Dear Clara,

The thermal jitter of the total force that an external potential exerts on a fluid is fixed by the density profile and the curvature of that potential. I derive this below from a uniform shift of all particles. A position-dependent shift then gives a local relation for any configurational observable. The last part applies both to a classical carrier gas in a channel with a cosine potential.

\textbf{Premises and conventions.} Take $N$ identical classical particles of mass $m$, with positions $\mathbf r_i$ and momenta $\mathbf p_i$, in a periodic box at temperature $T$. Their potential energy is
\begin{equation}
U=u(\mathbf r_1,\dots,\mathbf r_N)+\sum_{i=1}^{N}V(\mathbf r_i).
\label{U}
\end{equation}
The interaction energy $u$ does not change when all particles are displaced by the same vector. Both $u$ and $V$ are smooth and periodic. I write $\beta=1/(k_BT)$, and angle brackets denote the canonical average. The kinetic energy is $\sum_i\mathbf p_i^2/(2m)$, so the momentum integrals factor out of averages of configurational quantities, which carry the weight $e^{-\beta U}/Z$ with $Z=\int d\mathbf r^N e^{-\beta U}$. Further definitions are
\begin{equation}
\hat\rho(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i),\qquad
\rho=\langle\hat\rho\rangle,\qquad
\mathbf F_{\rm ext}=-\sum_i\nabla V(\mathbf r_i),
\end{equation}
and $\mathrm{cov}(X,Y)=\langle XY\rangle-\langle X\rangle\langle Y\rangle$. Two vectors side by side form a matrix, with the first vector supplying the first index.

\textbf{Uniform shift.} Displace the external potential by a constant vector and define
\begin{equation}
Z(\boldsymbol\epsilon)=\int d\mathbf r^N\,
\exp\Big[-\beta u-\beta\sum_iV(\mathbf r_i+\boldsymbol\epsilon)\Big].
\end{equation}
Use $\mathbf r_i'=\mathbf r_i+\boldsymbol\epsilon$ as new integration variables. The Jacobian is 1, the periodic box maps onto itself, and $u$ keeps its value. Hence $Z(\boldsymbol\epsilon)=Z(0)$, and every order in $\boldsymbol\epsilon$ beyond the zeroth must vanish. The Taylor series of the potential is
\begin{equation}
\sum_iV(\mathbf r_i+\boldsymbol\epsilon)=\sum_iV(\mathbf r_i)
-\boldsymbol\epsilon\cdot\mathbf F_{\rm ext}
+\frac12\sum_i(\boldsymbol\epsilon\cdot\nabla_i)^2V(\mathbf r_i)+O(\epsilon^3).
\end{equation}
Inserting it into the exponential and dividing by $Z(0)$ gives
\begin{equation}
1=1+\beta\,\boldsymbol\epsilon\cdot\langle\mathbf F_{\rm ext}\rangle
+\frac12\Big\langle\beta^2(\boldsymbol\epsilon\cdot\mathbf F_{\rm ext})^2
-\beta\sum_i(\boldsymbol\epsilon\cdot\nabla_i)^2V(\mathbf r_i)\Big\rangle+O(\epsilon^3).
\end{equation}
The first order yields $\langle\mathbf F_{\rm ext}\rangle=0$. The second order is a quadratic form that vanishes for every $\boldsymbol\epsilon$, so its symmetric coefficient matrix vanishes. Since the mean force is zero, $\langle\mathbf F_{\rm ext}\mathbf F_{\rm ext}\rangle$ is the covariance, and
\begin{equation}
\boxed{\;\beta\,\mathrm{cov}(\mathbf F_{\rm ext},\mathbf F_{\rm ext})
=\int d\mathbf r\,\rho(\mathbf r)\,\nabla\nabla V(\mathbf r).\;}
\label{global}
\end{equation}
The interaction $u$ enters the right-hand side through $\rho$ alone.

\textbf{The force density.} Differentiating the momentum density $\sum_i\mathbf p_i\delta(\mathbf r-\mathbf r_i)$ in time with Hamilton's equations gives the full force density
\begin{equation}
-\nabla\cdot\sum_i\frac{\mathbf p_i\mathbf p_i}{m}\,\delta(\mathbf r-\mathbf r_i)
-\sum_i\delta(\mathbf r-\mathbf r_i)\nabla_iU .
\end{equation}
At fixed positions the Maxwell distribution averages $\mathbf p_i\mathbf p_i/m$ to $k_BT$ times the unit matrix. Multiplying by a function of positions does not alter this step. In averages with configurational observables the full force density can therefore be replaced by
\begin{equation}
\hat{\mathbf F}(\mathbf r)=-k_BT\,\nabla\hat\rho(\mathbf r)
-\sum_i\delta(\mathbf r-\mathbf r_i)\nabla_iU .
\label{Fhat}
\end{equation}

\textbf{Position-dependent shift.} Let $A(\mathbf r_1,\dots,\mathbf r_N)$ be a smooth periodic observable and $\boldsymbol\xi(\mathbf r)$ a smooth periodic vector field. In the integral $\int d\mathbf r^N A\,e^{-\beta U}$ replace each position by $\mathbf r_i+s\,\boldsymbol\xi(\mathbf r_i)$. For small $s$ this is a one-to-one map of the box onto itself: given the image $\mathbf r'$, the equation $\mathbf r=\mathbf r'-s\,\boldsymbol\xi(\mathbf r)$ is a contraction and has one solution. The Jacobian is
\begin{equation}
\prod_i\det\big[\mathbf 1+s\nabla\boldsymbol\xi(\mathbf r_i)\big]
=1+s\sum_i\nabla_i\cdot\boldsymbol\xi(\mathbf r_i)+O(s^2).
\end{equation}
A change of variables leaves the integral unchanged, so the terms linear in $s$ add to zero:
\begin{equation}
0=\Big\langle A\sum_i\nabla_i\cdot\boldsymbol\xi(\mathbf r_i)
+\sum_i\boldsymbol\xi(\mathbf r_i)\cdot\nabla_iA
-\beta A\sum_i\boldsymbol\xi(\mathbf r_i)\cdot\nabla_iU\Big\rangle .
\label{weak}
\end{equation}
The divergence term can be written with the density operator and integrated by parts. The periodic boundary contributes nothing:
\begin{equation}
\sum_i\nabla_i\cdot\boldsymbol\xi(\mathbf r_i)
=\int d\mathbf r\,\hat\rho\,\nabla\cdot\boldsymbol\xi
=-\int d\mathbf r\,\boldsymbol\xi\cdot\nabla\hat\rho .
\end{equation}
In the other two terms insert $\boldsymbol\xi(\mathbf r_i)=\int d\mathbf r\,\delta(\mathbf r-\mathbf r_i)\boldsymbol\xi(\mathbf r)$. With definition \eqref{Fhat}, equation \eqref{weak} becomes
\begin{equation}
0=\int d\mathbf r\,\boldsymbol\xi(\mathbf r)\cdot
\Big\langle\beta\hat{\mathbf F}(\mathbf r)A
+\sum_i\delta(\mathbf r-\mathbf r_i)\nabla_iA\Big\rangle .
\end{equation}
The field $\boldsymbol\xi$ is arbitrary, hence
\begin{equation}
\beta\langle\hat{\mathbf F}(\mathbf r)A\rangle
+\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\nabla_iA\Big\rangle=0 .
\label{raw}
\end{equation}

Now set $A=1$. The gradient term drops out and $\langle\hat{\mathbf F}(\mathbf r)\rangle=0$. For $u=\sum_{i<j}\phi(\mathbf r_i-\mathbf r_j)$ with even $\phi$, and with the pair density $\rho_2(\mathbf r,\mathbf r')=\langle\sum_{i\neq j}\delta(\mathbf r-\mathbf r_i)\delta(\mathbf r'-\mathbf r_j)\rangle$, this reads
\begin{equation}
k_BT\,\nabla\rho(\mathbf r)=-\rho(\mathbf r)\nabla V(\mathbf r)
-\int d\mathbf r'\,\rho_2(\mathbf r,\mathbf r')\nabla\phi(\mathbf r-\mathbf r'),
\end{equation}
the first Yvon--Born--Green equation. Because the mean force density vanishes, the product average in \eqref{raw} is a covariance, and the hyperforce sum rule follows:
\begin{equation}
\boxed{\;\beta\,\mathrm{cov}\big(\hat{\mathbf F}(\mathbf r),A\big)
+\Big\langle\sum_i\delta(\mathbf r-\mathbf r_i)\nabla_iA\Big\rangle=0.\;}
\label{hyper}
\end{equation}

\textbf{How the two results connect.} Choose $A=\mathbf F_{\rm ext}$, component by component. Then $\nabla_i\mathbf F_{\rm ext}=-\nabla\nabla V(\mathbf r_i)$, and \eqref{hyper} gives
\begin{equation}
\beta\,\mathrm{cov}\big(\hat{\mathbf F}(\mathbf r),\mathbf F_{\rm ext}\big)
=\rho(\mathbf r)\nabla\nabla V(\mathbf r).
\label{local}
\end{equation}
Integrate over the box. The gradient in $\hat{\mathbf F}$ integrates to zero, and $\sum_i\nabla_iu=0$ by the shift invariance of $u$. What remains of $\int d\mathbf r\,\hat{\mathbf F}$ is $\mathbf F_{\rm ext}$, so \eqref{global} is recovered.

In the grand canonical ensemble the mean forces vanish and \eqref{raw} holds at each $N$. Averaging over $N$ therefore preserves both boxed results, with $\rho$ the grand canonical density.

\textbf{Carriers in a cosine potential.} Model a narrow semiconductor channel as a line along $x$ with joined ends, holding $N$ classical carriers that do not interact, so $u=0$. The channel contains a whole number of periods $\lambda$ of the potential energy
\begin{equation}
V(x)=V_0\cos(qx),\qquad q=2\pi/\lambda,\qquad V_0>0 .
\end{equation}
Let $a=\beta V_0$ and $\theta=qx$. Each carrier independently has a phase distribution proportional to $e^{-a\cos\theta}$. With the modified Bessel functions $I_n(a)=\frac1{2\pi}\int_0^{2\pi}d\theta\,\cos(n\theta)\,e^{a\cos\theta}$, replacing $\theta$ by $\theta+\pi$ gives
\begin{equation}
\langle\cos\theta\rangle=-\frac{I_1(a)}{I_0(a)} .
\end{equation}
Integration by parts, using $\frac{d}{d\theta}e^{-a\cos\theta}=a\sin\theta\,e^{-a\cos\theta}$, gives
\begin{equation}
\langle\sin^2\theta\rangle=-\frac{\langle\cos\theta\rangle}{a}
=\frac{I_1(a)}{a\,I_0(a)} .
\end{equation}
The force on one carrier is $V_0q\sin\theta$. Its mean is zero by symmetry, so cross terms between independent carriers vanish. The two sides of \eqref{global} are
\begin{align}
\beta\langle F_{\rm ext}^2\rangle&=N\beta V_0^2q^2\langle\sin^2\theta\rangle,
\label{left}\\
\int dx\,\rho\,V''&=-NV_0q^2\langle\cos\theta\rangle .
\label{right}
\end{align}
Both equal $NV_0q^2I_1(a)/I_0(a)$. The root-mean-square force is therefore
\begin{equation}
\sigma_F=q\sqrt{N\,V_0\,k_BT\,\frac{I_1(a)}{I_0(a)}} .
\label{sigma}
\end{equation}

For numbers, take $T=300$ K and the assumed model parameters $V_0=40$ meV, $\lambda=100$ nm and $N=200$. Then $a=1.55$. Evaluating the angular averages separately gives
\begin{align}
\beta\langle F_{\rm ext}^2\rangle&=19.19\ \mathrm{meV/nm^2},\\
\int dx\,\rho\,V''&=19.19\ \mathrm{meV/nm^2},
\end{align}
and \eqref{sigma} gives $\sigma_F=22.3$ meV/nm for the whole carrier gas.

Equation \eqref{local} shows where this comes from. Its right-hand side is positive at a potential minimum and negative at a maximum. The density ratio between these points is $e^{2a}$, so the contribution per unit length at the minimum is 22.1 times as large in magnitude as that at the maximum.

The plot below shows $\rho V''$ and $\beta\rho(V')^2$ over one period, with the carriers of all periods folded into it, for $T=300$ K, $V_0=40$ meV, $\lambda=100$ nm and $N=200$. The curvature term has a tall positive peak at the potential minimum, $x=\lambda/2$, and is weakly negative around the maxima, whereas the squared-force term vanishes at both and peaks on either side of the minimum. Despite their different shapes, both integrate over $x$ to the same 19.19 meV/nm$^2$.

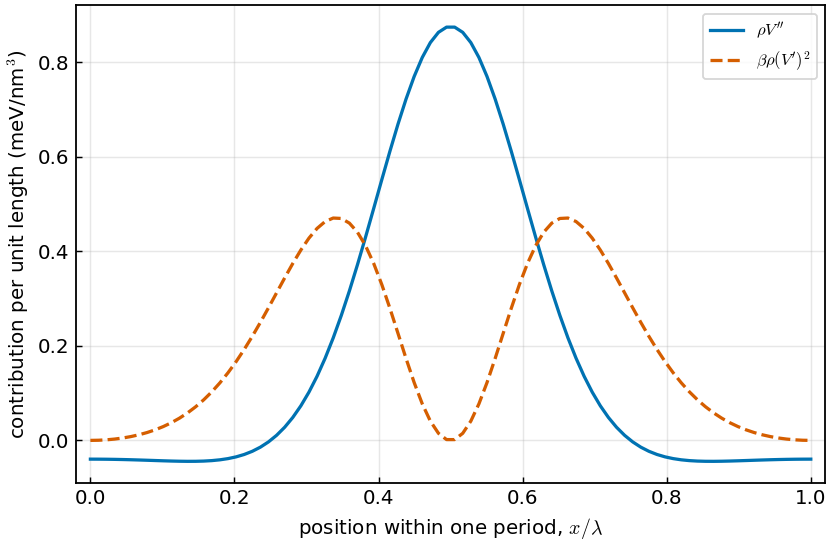

With best wishes,

Jonas